# The V-shaped well with equal and unequal slopes

## 1. Problem and result

A particle of mass $m$ moves on the whole line and obeys

$$-\frac{\hbar^2}{2m}\psi''+V(x)\psi=E\psi,\qquad V(x)=\begin{cases}F_1x,&x\ge0,\\-F_2x,&x<0.\end{cases}\tag{1}$$

The slopes $F_1$ and $F_2$ are positive constants. A bound state is a nonzero square-integrable solution. A prime denotes the derivative of a function with respect to its own argument. Three facts follow from the form of $V$.

- $V$ is bounded near the origin, so $\psi$ and $\psi'$ are continuous there. Write $\psi_0=\psi(0)$ and $\psi_0'=\psi'(0)$.
- $V\to+\infty$ on both sides, so the spectrum is discrete. Bound levels on a line are nondegenerate, and $\psi$ can be taken real. Number the levels $E_0<E_1<\dots$
- The mean kinetic and potential energies are positive, so $E>0$.

**Scales.** Each side $s=1,2$ has its own length, energy unit and reduced energy:

$$\ell_s=\left(\frac{\hbar^2}{2mF_s}\right)^{1/3},\qquad \varepsilon_s=F_s\ell_s=\left(\frac{\hbar^2F_s^2}{2m}\right)^{1/3},\qquad \lambda_s=\frac{E}{\varepsilon_s}.\tag{2}$$

Map both sides onto the half-line $y\ge0$ by $u_1(y)=\psi(\ell_1y)$ and $u_2(y)=\psi(-\ell_2y)$. Since $\hbar^2/2m\ell_s^2=\varepsilon_s$, equation (1) takes the same form on each side:

$$-u_s''+y\,u_s=\lambda_su_s.\tag{3}$$

Continuity at the origin reads

$$u_1(0)=u_2(0)=\psi_0,\qquad u_1'(0)=\ell_1\psi_0',\qquad u_2'(0)=-\ell_2\psi_0'.\tag{4}$$

The minus sign comes from the reflection of the left side.

**Airy function.** The normalisation is fixed by

$$\operatorname{Ai}(z)=\frac1\pi\int_0^\infty\cos\left(\frac{k^3}{3}+zk\right)dk.\tag{5}$$

The zeros of $\operatorname{Ai}$ and $\operatorname{Ai}'$ are real and negative. They are written $a_j$ and $a_j'$, with $j=1,2,\dots$ in order of increasing magnitude; the prime on $a_j'$ is a label.

**Result.** $E$ is a level if and only if

$$\boxed{F_1^{1/3}\operatorname{Ai}'\!\left(-\frac{E}{\varepsilon_1}\right)\operatorname{Ai}\!\left(-\frac{E}{\varepsilon_2}\right)+F_2^{1/3}\operatorname{Ai}\!\left(-\frac{E}{\varepsilon_1}\right)\operatorname{Ai}'\!\left(-\frac{E}{\varepsilon_2}\right)=0.}\tag{6}$$

Route A obtains (6) by solving the second-order equation in position space. Route B obtains it as the solvability condition of first-order equations in momentum space. Both start from (3) and (4), and neither uses a step of the other.

## 2. Route A: matching in position space

**A1. General solution.** With $z=y-\lambda_s$, equation (3) becomes Airy's equation $d^2u/dz^2=zu$. Its standard solutions $\operatorname{Ai}$ and $\operatorname{Bi}$ have the Wronskian

$$\operatorname{Ai}\operatorname{Bi}'-\operatorname{Ai}'\operatorname{Bi}=\frac1\pi.$$

The Wronskian is nonzero, so the two functions span all solutions, and $\operatorname{Ai}$ and $\operatorname{Ai}'$ have no common zero. On each side,

$$u_s(y)=A_s\operatorname{Ai}(y-\lambda_s)+B_s\operatorname{Bi}(y-\lambda_s).$$

**A2. Behaviour at infinity.** For $z\to+\infty$, with $\zeta=\tfrac23z^{3/2}$,

$$\operatorname{Ai}(z)\sim\frac{e^{-\zeta}}{2\sqrt\pi\,z^{1/4}},\qquad \operatorname{Bi}(z)\sim\frac{e^{\zeta}}{\sqrt\pi\,z^{1/4}}.$$

Square integrability therefore requires $B_1=B_2=0$, and this choice is sufficient for it. In the original coordinate,

$$\psi(x)=\begin{cases}A_1\operatorname{Ai}(x/\ell_1-\lambda_1),&x\ge0,\\A_2\operatorname{Ai}(-x/\ell_2-\lambda_2),&x<0.\end{cases}\tag{7}$$

The arguments vanish at the classical turning points $x=E/F_1$ and $x=-E/F_2$. Up to this point $E$ is unrestricted.

**A3. Matching.** Insert (7) in (4) and eliminate $\psi_0$ and $\psi_0'$. Continuity of the value gives the first row below, and continuity of the slope gives the second:

$$\begin{pmatrix}\operatorname{Ai}(-\lambda_1)&-\operatorname{Ai}(-\lambda_2)\\ \operatorname{Ai}'(-\lambda_1)/\ell_1&\operatorname{Ai}'(-\lambda_2)/\ell_2\end{pmatrix}\begin{pmatrix}A_1\\A_2\end{pmatrix}=0.\tag{8}$$

A nonzero pair $(A_1,A_2)$ exists if and only if the determinant vanishes:

$$D(E)\equiv\frac{\operatorname{Ai}'(-\lambda_1)\operatorname{Ai}(-\lambda_2)}{\ell_1}+\frac{\operatorname{Ai}(-\lambda_1)\operatorname{Ai}'(-\lambda_2)}{\ell_2}=0.\tag{9}$$

By (2), $1/\ell_s=(2m/\hbar^2)^{1/3}F_s^{1/3}$. Cancelling the common factor $(2m/\hbar^2)^{1/3}$ turns (9) into (6).

**A4. Converse.** At a root of $D$, any nonzero solution of (8) makes (7) a square-integrable function with continuous value and slope that solves (1) on both sides. Every root is thus a level. No step divided by $\psi_0$, so states with a node at the origin are included.

**A5. Amplitudes.** If $\operatorname{Ai}(-\lambda_1)$ vanishes at a root, then $\operatorname{Ai}'(-\lambda_1)\ne0$, and (9) forces $\operatorname{Ai}(-\lambda_2)=0$. The same holds with the sides exchanged. There are therefore two cases.

- Neither value vanishes. Then $\psi_0\ne0$, and the first row of (8) gives $A_1/A_2=\operatorname{Ai}(-\lambda_2)/\operatorname{Ai}(-\lambda_1)$.
- Both values vanish. Then $\psi_0=0$, and the second row gives $A_1/A_2=-\ell_1\operatorname{Ai}'(-\lambda_2)/[\ell_2\operatorname{Ai}'(-\lambda_1)]$.

**A6. Normalisation.** Airy's equation implies

$$\frac{d}{dz}\left[z\operatorname{Ai}(z)^2-\operatorname{Ai}'(z)^2\right]=\operatorname{Ai}(z)^2,$$

and the bracket vanishes as $z\to+\infty$. The probability of finding the particle on side $s$ is then

$$P_s=\ell_s\int_0^\infty u_s^2\,dy=\ell_s\left[u_s'(0)^2+\lambda_su_s(0)^2\right].$$

Use (4) with $\ell_s^3=\hbar^2/2mF_s$ and $\ell_s/\varepsilon_s=1/F_s$:

$$P_s=\frac{W}{F_s},\qquad W=\frac{\hbar^2}{2m}(\psi_0')^2+E\psi_0^2.$$

$W$ is common to both sides. The condition $P_1+P_2=1$ gives

$$W=\frac{F_1F_2}{F_1+F_2},\qquad P_1=\frac{F_2}{F_1+F_2},\qquad P_2=\frac{F_1}{F_1+F_2}.\tag{10}$$

The first relation fixes the scale of $\psi$. The other two show that the division of probability between the sides is the same for every level, and that the mean force $-F_1P_1+F_2P_2$ is zero.

## 3. Route B: solvability in momentum space

Under a Fourier transform, multiplication by the coordinate becomes a first derivative. The potential is linear on each half-line, so the two halves are transformed separately. The side index is dropped until step B6.

**B1. Existence of the transform.** Use the comparison theorem for $u''=Q(y)u$ with continuous $Q$. If $Q\ge1$ beyond some point, there is a nonzero solution bounded by a constant times $e^{-y}$, and every solution independent of it grows without bound. Here $Q=y-\lambda$, so the theorem applies beyond $y=\lambda+1$.

A bound state must use the decaying solution. Then $yu$ and $u''=(y-\lambda)u$ also decay exponentially. So does $u'$: it has a limit because $u''$ is integrable, and that limit is zero because $u\to0$. Hence

$$\varphi(k)=\int_0^\infty e^{-iky}u(y)\,dy$$

exists for real $k$ and is continuously differentiable. The Riemann–Lebesgue lemma gives

$$\varphi(k)\to0\qquad\text{as }k\to+\infty\text{ and as }k\to-\infty.\tag{11}$$

**B2. Transformed equation.** Differentiation under the integral and two integrations by parts give, respectively,

$$\int_0^\infty e^{-iky}\,y\,u\,dy=i\varphi'(k),$$

$$\int_0^\infty e^{-iky}u''\,dy=-u'(0)-iku(0)-k^2\varphi(k).$$

Equation (3) becomes

$$i\varphi'+(k^2-\lambda)\varphi=-u'(0)-iku(0).\tag{12}$$

This equation is of first order, and the data at the origin enter it as a source.

**B3. Integrating factor.** Define the real, odd phase $S(k)=k^3/3-\lambda k$. Multiply (12) by $-ie^{-iS}$:

$$\frac{d}{dk}\left[e^{-iS}\varphi\right]=e^{-iS}\left[iu'(0)-ku(0)\right].\tag{13}$$

The solution has one constant of integration, but (11) imposes two conditions. The homogeneous solution $e^{iS}$ has modulus 1 and decays at neither end. The source must therefore satisfy a constraint.

To find it, integrate (13) from $-R$ to $R$ and let $R\to\infty$. The left side tends to zero by (11). On the right, the terms odd in $k$ cancel, which leaves

$$u'(0)\int_0^\infty\cos S\,dk+u(0)\int_0^\infty k\sin S\,dk=0,\tag{14}$$

provided that the two integrals converge.

**B4. Convergence.** Consider, for $\nu=0,1$ and $\lambda\ge0$,

$$J_\nu(\lambda)=\int_0^\infty k^\nu e^{iS(k)}\,dk.$$

The integrand is entire. Close the segment $[0,R]$ with the arc $k=Re^{i\theta}$, $0\le\theta\le\pi/6$, and the ray back to the origin. On the arc, $\sin3\theta\ge6\theta/\pi$ and $\sin\theta\le\theta$, so

$$|e^{iS}|=\exp\left(-\frac{R^3}{3}\sin3\theta+\lambda R\sin\theta\right)\le\exp\left[-\theta\left(\frac{2R^3}{\pi}-\lambda R\right)\right].$$

For $2R^2/\pi>\lambda$ the arc contributes at most $R^{\nu+1}/(2R^3/\pi-\lambda R)$ in modulus. This bound tends to zero for both values of $\nu$. By Cauchy's theorem the real integral converges and equals the integral along the ray $k=\omega t$, where $\omega=e^{i\pi/6}$:

$$J_\nu(\lambda)=\omega^{\nu+1}\int_0^\infty t^\nu\exp\left(-\frac{t^3}{3}-i\omega\lambda t\right)dt.\tag{15}$$

The factor $e^{-t^3/3}$ allows differentiation under this integral to any order in $\lambda$. In particular, $J_0'=-iJ_1$. Define

$$C(\lambda)=\operatorname{Re}J_0=\int_0^\infty\cos S\,dk,\qquad\text{so that}\qquad C'(\lambda)=\operatorname{Im}J_1=\int_0^\infty k\sin S\,dk.$$

The constraint (14) becomes

$$u'(0)\,C(\lambda)+u(0)\,C'(\lambda)=0.\tag{16}$$

**B5. The constraint is sufficient.** First, $C$ and $C'$ cannot vanish together. The exponential in (15) falls from 1 to 0, so integrating its $t$-derivative gives

$$\int_0^\infty(t^2+i\omega\lambda)\exp\left(-\frac{t^3}{3}-i\omega\lambda t\right)dt=1.$$

With $\omega^3=i$ this reads $J_0''+\lambda J_0=-i$, whose real part is $C''+\lambda C=0$. A common zero of $C$ and $C'$ would make $C$ vanish identically, by uniqueness for this linear equation. But (15) gives $C(0)=\cos(\pi/6)\int_0^\infty e^{-t^3/3}dt>0$.

The pairs $(u(0),u'(0))$ that satisfy (16) thus form a one-dimensional space. The decaying solution of B1 exists for each $\lambda$ and supplies a nonzero pair in that space. Every pair satisfying (16) consequently belongs to a multiple of the decaying solution. Equation (16) is necessary and sufficient for square integrability on the half-line.

**B6. Joining the sides.** Write (16) for $s=1$ and $s=2$, and insert (4). The unknowns are now the value and slope at the origin:

$$\begin{pmatrix}C'(\lambda_1)&\ell_1C(\lambda_1)\\C'(\lambda_2)&-\ell_2C(\lambda_2)\end{pmatrix}\begin{pmatrix}\psi_0\\\psi_0'\end{pmatrix}=0.\tag{17}$$

A nonzero solution of (1) cannot have $\psi_0=\psi_0'=0$. Conversely, by B5, a nonzero solution of (17) starts a solution of (1) that decays on both sides. The levels are therefore the roots of the determinant:

$$-\ell_2C'(\lambda_1)C(\lambda_2)-\ell_1C(\lambda_1)C'(\lambda_2)=0.\tag{18}$$

Comparison with the definition (5) identifies $C(\lambda)=\pi\operatorname{Ai}(-\lambda)$, and hence $C'(\lambda)=-\pi\operatorname{Ai}'(-\lambda)$. Equation (18) becomes

$$\pi^2\left[\ell_2\operatorname{Ai}'(-\lambda_1)\operatorname{Ai}(-\lambda_2)+\ell_1\operatorname{Ai}(-\lambda_1)\operatorname{Ai}'(-\lambda_2)\right]=0.$$

Divide by $\pi^2\ell_1\ell_2$ and use $1/\ell_s\propto F_s^{1/3}$. This is (6).

**B7. The state.** Integrating (13) from $-\infty$ gives each half-line transform, with $S_s$ the phase at $\lambda=\lambda_s$:

$$\varphi_s(k)=e^{iS_s(k)}\int_{-\infty}^ke^{-iS_s(\kappa)}\left[iu_s'(0)-\kappa u_s(0)\right]d\kappa.$$

The amplitude at momentum $\hbar q$ is the sum of the two halves:

$$\int_{-\infty}^\infty e^{-iqx}\psi(x)\,dx=\ell_1\varphi_1(q\ell_1)+\ell_2\varphi_2(-q\ell_2).$$

## 4. The roots

### Brackets for every level

Define $L(\lambda)=\operatorname{Ai}'(-\lambda)/\operatorname{Ai}(-\lambda)$. Airy's equation gives

$$L'(\lambda)=\lambda+L(\lambda)^2>0\qquad(\lambda>0).$$

Where neither $\operatorname{Ai}(-\lambda_s)$ vanishes, (9) is equivalent to

$$G(E)\equiv\frac{L(\lambda_1)}{\ell_1}+\frac{L(\lambda_2)}{\ell_2}=0.$$

The poles of $G$ lie at $\varepsilon_1|a_j|$ and $\varepsilon_2|a_j|$. Merge these two sequences into one list $d_1\le d_2\le\dots$, keeping repeated values, and put $d_0=0$.

Since $\operatorname{Ai}(0)>0$ and $\operatorname{Ai}'(0)<0$, $G$ starts negative at $E=0$ and rises to $+\infty$ at $d_1$. Between consecutive distinct poles it rises from $-\infty$ to $+\infty$. Each of these intervals holds one root. By A5, a pole that belongs to one side alone is not a level, while a pole common to both sides is a level with $\psi_0=0$. Altogether,

$$d_n\le E_n\le d_{n+1},\qquad n=0,1,2,\dots,\tag{19}$$

with strict inequalities whenever $d_n<d_{n+1}$.

### Equal slopes

For $F_1=F_2=F$, drop the side index. Condition (6) factorises:

$$\operatorname{Ai}'(-E/\varepsilon)\,\operatorname{Ai}(-E/\varepsilon)=0.$$

If the first factor vanishes, (8) gives $A_1=A_2$ and the state is even. If the second vanishes, (8) gives $A_1=-A_2$ and the state is odd. Every pole of $G$ is now common to both sides, so (19) makes the parities alternate, starting with even:

$$E_{2j-2}=\varepsilon|a_j'|\quad(\text{even}),\qquad E_{2j-1}=\varepsilon|a_j|\quad(\text{odd}).\tag{20}$$

| $j$ | even level, $E/\varepsilon=\lvert a_j'\rvert$ | odd level, $E/\varepsilon=\lvert a_j\rvert$ |
|---|---|---|
| 1 | 1.0188 | 2.3381 |
| 2 | 3.2482 | 4.0879 |
| 3 | 4.8201 | 5.5206 |

Equation (10) gives $W=F/2$. Hence $\psi_0^2=1/(2\ell|a_j'|)$ for even states and $(\psi_0')^2=1/(2\ell^3)$ for odd states. The normalised functions are

$$\psi_{\rm even}=\frac{\operatorname{Ai}(|x|/\ell+a_j')}{\sqrt{2\ell|a_j'|}\,\operatorname{Ai}(a_j')},\qquad \psi_{\rm odd}=\operatorname{sgn}(x)\,\frac{\operatorname{Ai}(|x|/\ell+a_j)}{\sqrt{2\ell}\,\operatorname{Ai}'(a_j)}.$$

### One steep side: the triangular well

Put $\rho=\ell_2/\ell_1=(F_1/F_2)^{1/3}$ and $\lambda=E/\varepsilon_1$, so that $\lambda_2=\rho^2\lambda$. Multiplying (9) by $\ell_2$ gives

$$\rho\operatorname{Ai}'(-\lambda)\operatorname{Ai}(-\rho^2\lambda)+\operatorname{Ai}(-\lambda)\operatorname{Ai}'(-\rho^2\lambda)=0.\tag{21}$$

In units of $\varepsilon_1$ the spectrum depends on the single parameter $\rho$. Let $F_2\to\infty$ at fixed $F_1$ and fixed level number. Then $\rho\to0$, and (21) reduces to $\operatorname{Ai}(-\lambda)\operatorname{Ai}'(0)=0$. Thus

$$E_n\to\varepsilon_1|a_{n+1}|.$$

In this limit $\psi_0\to0$, and $P_2\to0$ by (10). These are the levels of the triangular well, which has a hard wall at $x=0$ and slope $F_1$ to its right.

The limiting roots are simple, so each moves smoothly with $\rho$. Set $\lambda=|a_{n+1}|+\delta$ and rearrange (21):

$$\frac{\operatorname{Ai}(-\lambda)}{\operatorname{Ai}'(-\lambda)}=-\rho\,\frac{\operatorname{Ai}(-\rho^2\lambda)}{\operatorname{Ai}'(-\rho^2\lambda)}.$$

Because $\operatorname{Ai}''$ vanishes at a zero of $\operatorname{Ai}$, the left side is $-\delta+O(\delta^3)$. The right side is $\beta\rho+O(\rho^3)$, where

$$\beta=-\frac{\operatorname{Ai}(0)}{\operatorname{Ai}'(0)}=\frac{\Gamma(1/3)}{3^{1/3}\,\Gamma(2/3)},$$

or $\beta$ = 1.3717. Therefore

$$E_n=\varepsilon_1\left[|a_{n+1}|-\beta\rho+O(\rho^3)\right].\tag{22}$$

The first-order shift is $-\beta\rho\varepsilon_1=-\beta F_1\ell_2$ for every $n$. It equals the shift produced by continuing the ramp $F_1x$ to a hard wall at $x=-\beta\ell_2$. The table compares the two lowest roots of (21) with (22).

The exact roots and the straight lines (22) nearly coincide at small $\rho$, as the figure shows for fixed $F_1$ from the hard wall, $\rho=0$, to equal slopes, $\rho=1$. Over this range $E_0/\varepsilon_1$ falls from $|a_1|$ to $|a_1'|$, and $E_1/\varepsilon_1$ falls from $|a_2|$ to $|a_1|$, so both end on the symmetric levels (20). At $\rho=1$ the line lies only 0.052 $\varepsilon_1$ below $E_0$, but 0.38 $\varepsilon_1$ above $E_1$.

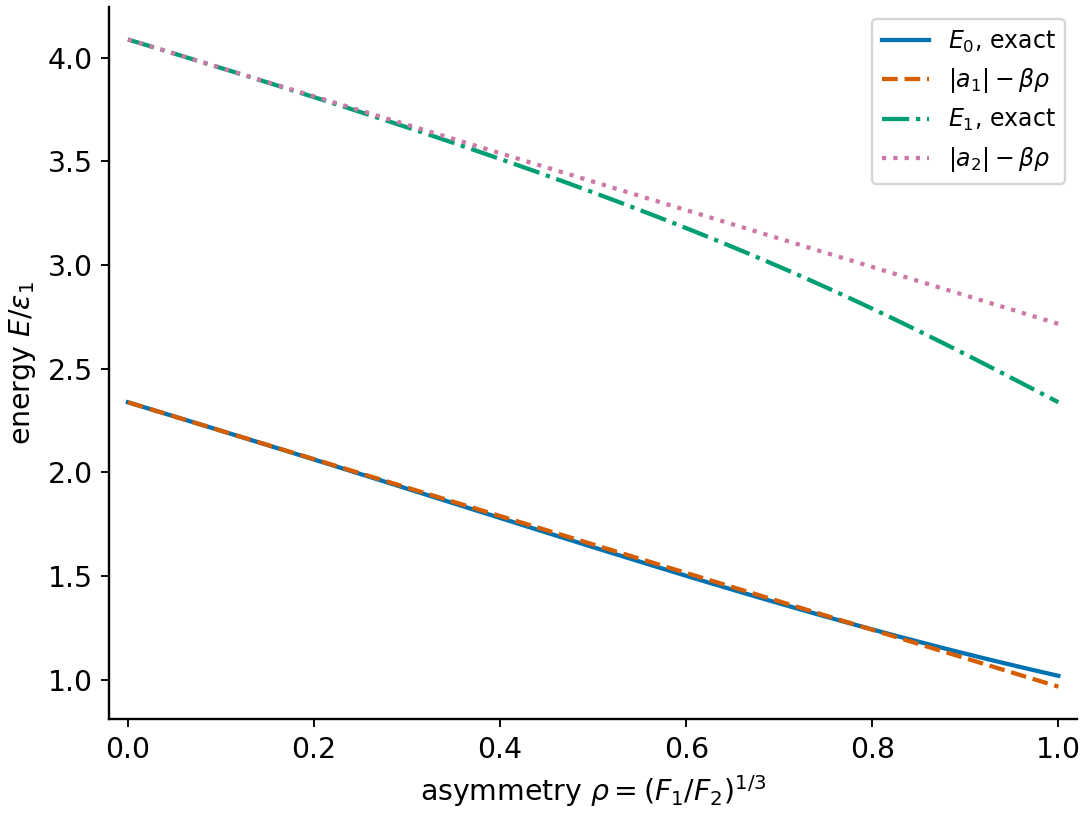

| $\rho$ | $E_0/\varepsilon_1$ | $\lvert a_1\rvert-\beta\rho$ | $E_1/\varepsilon_1$ | $\lvert a_2\rvert-\beta\rho$ |
|---|---|---|---|---|
| 1/2 | 1.6393 | 1.6522 | 3.3501 | 3.4021 |
| 1/4 | 1.9919 | 1.9952 | 3.7376 | 3.7450 |
| 1/10 | 2.2007 | 2.2009 | 3.9503 | 3.9508 |

## 5. Rubidium on the axis of a quadrupole trap

Take $x$ along the symmetry axis of a magnetic quadrupole field, with the origin at the field zero. On this axis $|\mathbf B|=b|x|$, where $b$ is the axial gradient. The model is a single atom restricted to the axis, with magnetic energy $+\mu|\mathbf B|$ at every $x$, the origin included.

The given data are the $^{87}$Rb mass $m$ = 86.909 amu and the gradient $b$ = 0.3 T/m. The assumed parameters are the moment in Bohr magnetons, $\mu/\mu_B$ = 1, and the gravitational acceleration $g$ = 9.8 m/s². The numbers below belong to this one-dimensional model.

**Axis horizontal.** Gravity has no component along the axis, so the well is symmetric with $F=\mu b$ = 2.78 × 10⁻²⁴ N. The scales are $\ell$ = 240 nm and $\varepsilon/h$ = 1008 Hz, where $h=2\pi\hbar$. The levels follow from (20).

**Axis vertical.** With $x$ pointing up, $V=\mu b|x|+mgx$, so

$$F_1=\mu b+mg,\qquad F_2=\mu b-mg.$$

The premise $F_2>0$ requires $b>b_c=mg/\mu$, and $b_c$ = 0.153 T/m. At the given gradient the two sides have these scales:

| side | $F_s$ (N) | $\ell_s$ (nm) | $\varepsilon_s/h$ (Hz) |
|---|---|---|---|
| upper, $s=1$ | 4.20 × 10⁻²⁴ | 209 | 1326 |
| lower, $s=2$ | 1.37 × 10⁻²⁴ | 304 | 628 |

The asymmetry parameter is $\rho$ = 1.453. Solving (21) in the brackets (19) gives the last column of the next table. All entries are energies divided by $h$, in Hz.

| $n$ | $E_n$, horizontal | bracket $d_n$ to $d_{n+1}$, vertical | $E_n$, vertical |
|---|---|---|---|
| 0 | 1027 | 0 to 1469 | 869 |
| 1 | 2358 | 1469 to 2568 | 1894 |
| 2 | 3275 | 2568 to 3101 | 2699 |
| 3 | 4122 | 3101 to 3468 | 3378 |
| 4 | 4860 | 3468 to 4263 | 3983 |
| 5 | 5567 | 4263 to 4990 | 4553 |

Each of the six levels is lower with the axis vertical. By (10), the probability of finding the atom below the field zero is

$$P_2=\frac12\left(1+\frac{b_c}{b}\right),$$

which is 0.754 in every level. As $b$ decreases towards $b_c$, the ratio $F_1/F_2$ diverges. Equation (22), with the sides exchanged, then gives $E_n/\varepsilon_2\to|a_{n+1}|$: the upper side acts as the wall of a triangular well.

## 6. What each route assumes

**Both routes.**

- The particle obeys the one-dimensional, nonrelativistic equation (1), with the same mass on both sides.
- The potential is linear on each whole half-line, and both slopes are positive. This gives a discrete spectrum and real, positive scales (2).
- There is no step or point interaction at the origin. This gives the joining conditions (4).
- Bound states are selected by square integrability.

**Route A.**

- Linearity is used to reduce each side to Airy's equation by a shift of the variable.
- The general solution of that equation is taken as known, with its Wronskian and its asymptotic forms for large positive argument. The asymptotic forms remove $\operatorname{Bi}$, and the Wronskian excludes a common zero of $\operatorname{Ai}$ and $\operatorname{Ai}'$.
- The conditions at infinity are imposed first, and the energy is fixed by the conditions at the origin. Sufficiency follows from the explicit function (7).
- No transform and no integral representation is used.

**Route B.**

- Linearity is used to make the transformed equation (12) first order, so that an integrating factor solves it.
- The comparison theorem is taken as known. It justifies the transform and the integrations by parts, and it supplies the decaying solution needed for sufficiency.
- The Riemann–Lebesgue lemma gives the two conditions (11). Real $E$ makes $|e^{-iS}|=1$, so these conditions carry over to $e^{-iS}\varphi$. Cauchy's theorem establishes the convergence of the oscillatory integrals.
- The data at the origin enter first, as a source, and the energy is fixed by the decay of the transforms at large momentum.
- Neither $\operatorname{Bi}$ nor the asymptotic form of $\operatorname{Ai}$ is used. The Airy function enters at the last step, through its definition (5).

**The trap model.** Section 5 adds four premises, whichever route is taken: motion restricted to the axis, a constant gradient, a magnetic energy $\mu|\mathbf B|$ with one fixed $\mu$ on both sides of the field zero, and no interaction with other atoms. With the axis vertical it also requires $b>b_c$.